Student: My electron's spinor has only upper components, with envelope ψ ∝ exp(−r²/2d²) and d = 1 pm. The reduced Compton length ƛ = ħ/(mc) is 0.386 pm, shorter than d. So with s = ƛ/d I take the negative-energy weight to be w = (3/8)s² and get 0.0559. What is there to object to?

Lecturer: That formula assumes s² ≪ 1, which is more than s < 1. Let's find the line where this enters. Take the free Dirac Hamiltonian H = cα·p + βmc² in the standard representation, where β is +1 on upper components. At momentum p, with E = +√(m²c⁴ + p²c²), the projector onto negative energies is (1 − H/E)/2.

Student: α links upper to lower components, so its expectation value vanishes in my state. That leaves (1 − mc²/E)/2, and I have assumed nothing about d.

Lecturer: Agreed. Write x = (p/mc)². Then w = ⟨f(x)⟩ with

f(x) = ½[1 − (1 + x)^(−1/2)].

The Fourier transform of a Gaussian is a Gaussian, so the momentum density is proportional to exp(−p²d²/ħ²) = exp(−x/s²). Averaging over three-dimensional momentum space gives ⟨x⟩ = 3s²/2 and ⟨x²⟩ = 15s⁴/4.

Student: Then I replace f by x/4 and get 3s²/8. So that is the line.

Lecturer: Yes, there you treat x as small. Keep the next term, f = x/4 − 3x²/16 + …, and average:

w = (3/8)s² − (45/64)s⁴ + O(s⁶) = (3/8)s²[1 − (15/8)s² + O(s⁴)].

Student: I don't accept that. The binomial series diverges for x > 1, and the Gaussian has a tail there. You can't average it term by term.

Lecturer: I don't need the whole series. Taylor's theorem gives, for every x > 0,

f(x) = x/4 − 3x²/16 + f‴(ξ)x³/6, with ξ between 0 and x.

Here f‴(ξ) = (15/16)(1 + ξ)^(−7/2) lies between 0 and 15/16. The averaged remainder is therefore positive and at most (5/32)⟨x³⟩, which is proportional to s⁶.

Student: Fine. But s is below one half here, so surely the correction is small?

Lecturer: Put it in. With s² = 0.149, the correction is −0.0156. That is 28 percent of your leading term, because s² comes with the factor 15/8. The two terms add up to 0.0403.

Student: And is that the weight?

Lecturer: It is a lower bound, since the remainder is positive. Integrating f numerically over the momentum density, without expanding, gives w = 0.0447. Your formula lies 25 percent above this value, and the two-term result lies 9.9 percent below it.

Student: Then how wide must the packet be before I may drop the correction?

Lecturer: That depends on your tolerance. Suppose you want the correction to be one hundredth of the leading term. Setting (15/8)s² = 1/100 gives d = ƛ√(15·100/8) = 5.29 pm. At 1 pm, keeping d > ƛ does not meet that standard.

The weight w, divided by your leading term (3/8)s², is plotted here against d for an electron, once from the full integral and once from the two-term result. Both curves rise toward 1 as the packet widens, and they draw together well before the marked width of 5.29 pm. At 1 pm both are still clearly below 1.

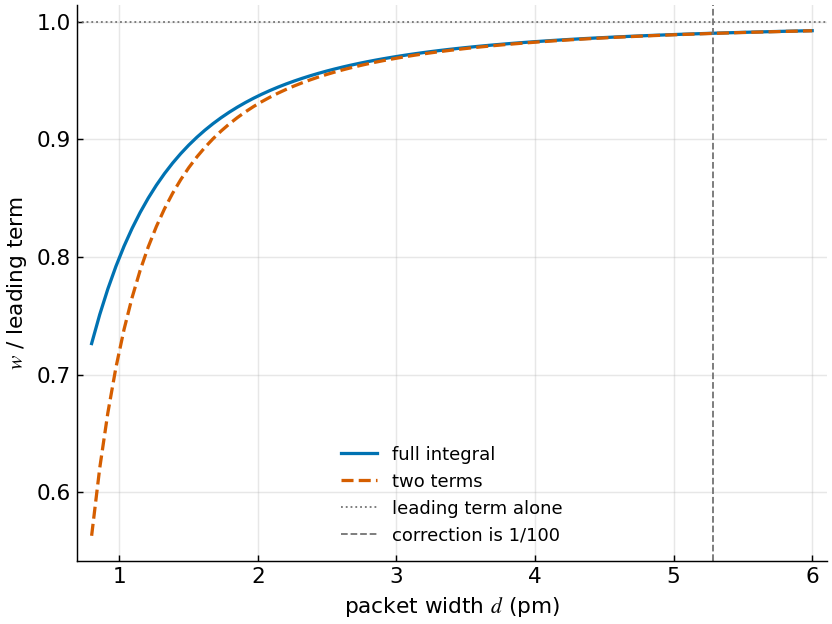

